# Storage charge lost by a floating-body bipolar pulse

## Setup and result

**Cell.** An n-channel access transistor with floating p-type body, held off by its gate. The source is SiGe and connects to the bitline; the drain connects to a storage capacitor $C_s$ charged high.

**Pulse.** The bitline falls at $t=0$ and stays low until $t=t_p$. The source junction is then forward biased and the storage junction reverse biased: source = emitter, body = base, storage node = collector (forward-active operation).

**Conventions.**

- $q>0$ is the elementary charge.
- $Q(t)>0$ is the excess hole charge in the neutral body. It is matched by an equal magnitude of excess electron charge. Depletion charge is not part of $Q$. $Q(0)=Q_0$.
- $\tau_B$ is the decay time of $Q$ by all hole losses: recombination in the body and injection into the source.
- $\tau_F$ is the forward transit time.
- $\Delta Q_s>0$ is the positive charge removed from the capacitor during the pulse; $\Delta V=\Delta Q_s/C_s$ is the voltage drop.

**Result.**

$$\Delta Q_s=Q_0\,\frac{\tau_B}{\tau_F}\left(1-e^{-t_p/\tau_B}\right),\qquad \Delta V<\frac{\tau_B}{\tau_F}\frac{Q_0}{C_s}.$$

The bound is approached as $t_p\to\infty$.

## Derivation 1: transport and charge balance

**Step 1: collector current.** Let the neutral body have length $W$, area $A$ and electron diffusivity $D_n$. With low injection, diffusion transport and little recombination in one transit, the excess electron density is linear:

$$n(x)=n_0\left(1-\frac{x}{W}\right),$$

with $x=0$ at the source edge. Its charge and current magnitudes are

$$Q=qA\int_0^W n\,dx=\frac{qAn_0W}{2},\qquad i_C=qAD_n\frac{n_0}{W}.$$

Hence

$$i_C=\frac{Q}{\tau_F},\qquad \tau_F=\frac{W^2}{2D_n}.$$

**Step 2: hole loss.** Recombination removes hole charge at the rate $Q/\tau_r$. For injection into the source, let $v$ be the source-junction forward voltage divided by $kT/q$, $n_B$ the equilibrium electron density in the body, $p_S$ the equilibrium hole density in the source, $D_p$ the hole diffusivity there and $L$ the hole diffusion length there. The source is much longer than $L$. Junction equilibrium of the quasi-Fermi levels and hole diffusion in the source then give

$$Q=\frac{qAWn_B}{2}(e^v-1),\qquad i_h=\frac{qAD_pp_S}{L}(e^v-1).$$

The ratio does not depend on $v$:

$$\tau_i=\frac{Q}{i_h}=\frac{WLn_B}{2D_pp_S}.$$

Both losses are therefore proportional to $Q$, and their rates add:

$$\frac1{\tau_B}=\frac1{\tau_r}+\frac1{\tau_i}.$$

**Step 3: decay.** The body has no contact, and no process supplies holes during the pulse. Thus

$$\frac{dQ}{dt}=-\frac{Q}{\tau_B}\quad\Rightarrow\quad Q(t)=Q_0e^{-t/\tau_B}.$$

**Step 4: charge removed.** Electrons arriving at the storage node cancel positive charge there:

$$\Delta Q_s=\int_0^{t_p}\frac{Q_0}{\tau_F}e^{-t/\tau_B}\,dt
=Q_0\frac{\tau_B}{\tau_F}\left(1-e^{-t_p/\tau_B}\right).$$

Division by a constant $C_s$ gives $\Delta V$. The bracket is below 1 for finite $t_p$ and tends to 1, which proves the bound.

## Derivation 2: counting electrons per hole

No density profile and no differential equation for $Q$ is used here. The times $\tau_B$ and $\tau_F$ enter as mean waiting times of random events.

**Step 1: one hole.** Start with $N_0=Q_0/q$ excess holes. Each is lost after a random time $\theta$ with probability density

$$\frac{1}{\tau_B}e^{-\theta/\tau_B}.$$

While the hole is present, neutrality keeps one excess electron in the body. That electron is collected by the storage node with probability $dt/\tau_F$ in each interval $dt$, and the source replaces it at once. When the hole is lost, its partner recombines or is taken up through the source, so this event adds nothing to the storage node.

**Step 2: time available.** The hole supports collection during the pulse for a time $\min(\theta,t_p)$. Split the mean at $\theta=t_p$:

$$\langle\min(\theta,t_p)\rangle=\int_0^{t_p}\frac{\theta}{\tau_B}e^{-\theta/\tau_B}\,d\theta+t_pe^{-t_p/\tau_B}.$$

The integral equals $\tau_B-(\tau_B+t_p)e^{-t_p/\tau_B}$. The terms in $t_p e^{-t_p/\tau_B}$ cancel:

$$\langle\min(\theta,t_p)\rangle=\tau_B\left(1-e^{-t_p/\tau_B}\right).$$

**Step 3: all holes.** Collection proceeds at rate $1/\tau_F$ per surviving hole. The mean number collected per initial hole is the mean time divided by $\tau_F$. Multiplication by $qN_0=Q_0$ gives

$$\langle\Delta Q_s\rangle=Q_0\frac{\tau_B}{\tau_F}\left(1-e^{-t_p/\tau_B}\right).$$

**Long pulse, without time integrals.** Write $\beta=\tau_B/\tau_F$. The next event for a hole and its partner is a collection with probability $r=\beta/(1+\beta)$, and a hole loss otherwise. The number $k$ collected before the loss has probability $(1-r)r^k$. Its mean is $r/(1-r)=\beta$, which reproduces the bound. Its variance is $r/(1-r)^2=\beta(1+\beta)$. For fixed $N_0$ and independent holes, the standard deviation of the long-pulse voltage loss is

$$\sigma_V=\frac{q}{C_s}\sqrt{N_0\beta(1+\beta)}.$$

## Model cell with a SiGe source

Given: $C_s=$ 3 fF, temperature 358 K, initial storage voltage 1.1 V relative to the low bitline.

Assumed model parameters:

| Quantity | Value |
|---|---|
| $N_0$ | 20 |
| Acceptors in the neutral body | 500 |
| $W$ | 100 nm |
| $D_n$ | 5 cm²/s |
| $\tau_r$ | 10 ns |
| $\tau_i$ with a silicon source | 1 ns |
| Source gap reduction $\Delta E$ | 60 meV |
| Initial body voltage relative to the low bitline | 0.9 V |

**Gain reduction.** At fixed source doping, $p_S$ is proportional to the square of the source's intrinsic density. With equal densities of states, the smaller gap multiplies $p_S$ by $e^{\Delta E/kT}$. With $D_p$, $L$ and the body unchanged, $\tau_i$ is divided by this factor, here 6.99.

The transit time is $\tau_F=$ 10 ps for both sources. The SiGe source gives $\tau_B=$ 0.141 ns and $\beta=$ 14.1; the silicon source gives $\tau_B=$ 0.909 ns and $\beta=$ 90.9.

For equal $Q_0=$ 0.00320 fC, the losses are:

| $t_p$ (ns) | $\Delta V$, SiGe source (mV) | $\Delta V$, silicon source (mV) |
|---|---|---|
| 0.1 | 7.65 | 10.1 |
| 1 | 15.0 | 64.8 |
| 10 | 15.1 | 97.1 |
| long-pulse bound | 15.1 | 97.1 |

For the SiGe source, $\sigma_V=$ 3.48 mV in the long-pulse limit.

As $t_p\to0$, $\Delta Q_s/t_p\to Q_0/\tau_F$. This initial slope does not contain $\tau_B$. At equal $Q_0$ and $\tau_F$, the lower gain thus reduces the loss by ending the current sooner, not by lowering its initial value.

The two curves nearly coincide for the shortest pulses and separate as the SiGe curve levels off first. They show $\Delta V$ against $t_p$ for the two sources, with $Q_0=$ 0.00320 fC, $C_s=$ 3 fF and $\tau_F=$ 10 ps held fixed. Each curve bends towards its long-pulse bound around its own $\tau_B$, marked by a vertical line.

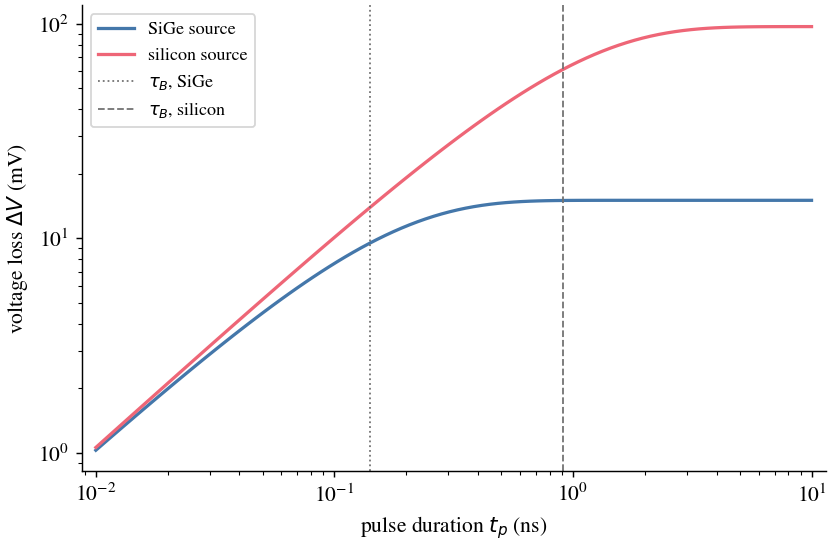

**Premises checked in the model.**

- The peak excess density, twice the mean for a linear profile, is below one tenth of the acceptor density.
- $\tau_F$ is below one hundredth of $\tau_r$ and below one tenth of either $\tau_B$.
- The storage voltage after the long-pulse loss exceeds the initial body voltage for both sources. Since both voltages fall during the pulse, the storage junction stays reverse biased.

## What each route assumes

**Both routes**

- Forward-active operation throughout the pulse, with constant $\tau_B$ and $\tau_F$.
- No hole supply by generation, impact ionization or tunnelling.
- Constant $C_s$ and no other current to the storage node. Charge moved after $t_p$ is not counted.
- Constant depletion charge. If depletion regions release a net hole charge $q_J$ into the neutral body during the pulse, integration of the hole balance replaces the result by
$$\Delta Q_s=\frac{\tau_B}{\tau_F}\left[Q_0-Q(t_p)+q_J\right].$$
For $q_J>0$ the long-pulse bound then contains $Q_0+q_J$ in place of $Q_0$.

**Derivation 1**

- Continuous charge, low injection and one-dimensional diffusion.
- A source much longer than its hole diffusion length.
- Electron and hole profiles that follow the junction voltage without delay.
- No statistical premise about individual carriers.

**Derivation 2**

- Memoryless hole loss and memoryless electron collection, with immediate replacement from the source.
- Independent holes for $\sigma_V$; the mean needs no independence between different holes, since means add.
- No premise about the shape of the density profile.